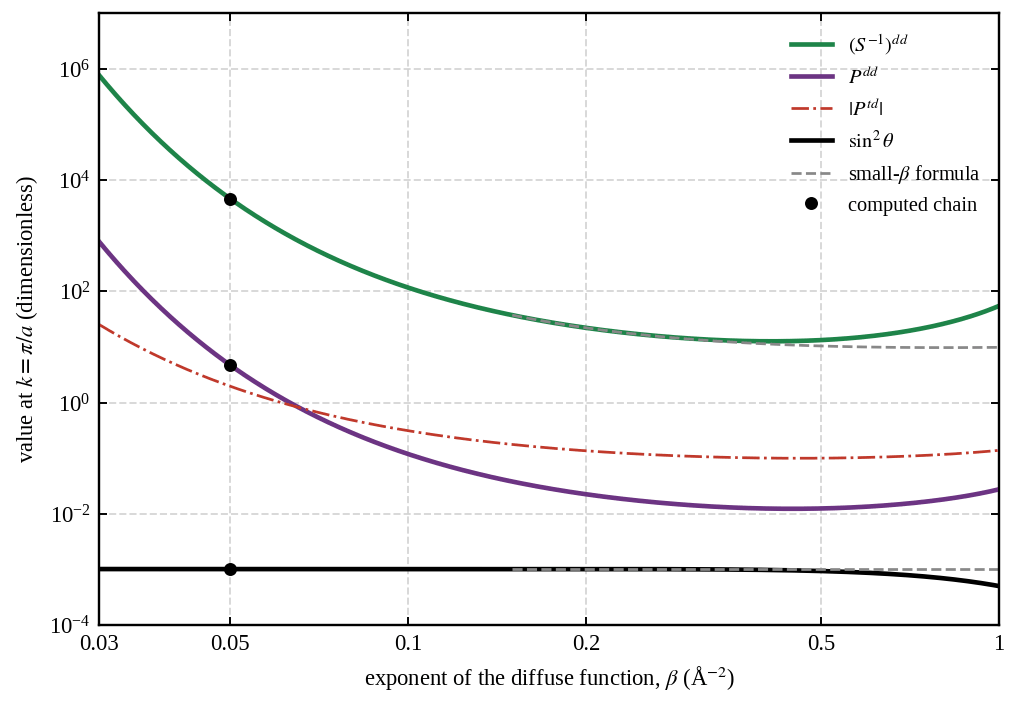

Cover the legend and ignore the grey dashes and black dots. A model chain of potential wells, 3.5 Å apart, has its lowest band filled. Each site carries a compact Gaussian $t$ (exponent 1.5 Å⁻²) and a wider one $d$, whose exponent $\beta$ is the setting on the horizontal axis. At the zone edge, $k=\pi/a$, remove from $d$ everything that $t$ already describes. The remainder has squared norm $s$.

**Match the green, purple, red and black curves to:**

1. $w$, the weight of the normalized remainder in the occupied state
2. $1/s$, the diffuse element of the inverse overlap matrix
3. $P^{dd}=w/s$, the diffuse–diffuse element of the coefficient density matrix
4. $|P^{td}|\approx\sqrt{w/s}$, the mixed element

**Line of reasoning**

Start with the level stretch on the left. Normalizing removes the remainder's size and leaves only its direction, which settles as $\beta$ falls. So the black curve is $w$.

With $w$ constant, $1/s$ and $w/s$ must run parallel on a logarithmic axis, $w/s$ lying lower. That makes green $1/s$ and purple $P^{dd}$. Their vertical separation gives $w$ a second time; compare it with the height of the black curve.

Red is left for the square root, and two checks support it. A number and its square root are equal at 1, so red and purple should cross near there. And from $\beta=0.1$ to 0.05 Å⁻², green climbs about 40-fold, so red should climb about $\sqrt{40}\approx6$-fold. Read it off.

**What the setting does**

Green rises at both ends, for different reasons. On the left, wide Gaussians with alternating signs nearly cancel, so $d$ itself shrinks. On the right, $d$ comes to resemble $t$. Either way little remains, and $1/s$ grows. The bottom of the green valley marks the $\beta$ that leaves the largest remainder at this $k$.

Moving left from there soon brings almost no further change in $w$, only larger coefficients to express it. A large element of $P$ therefore need not mean a large change in the state.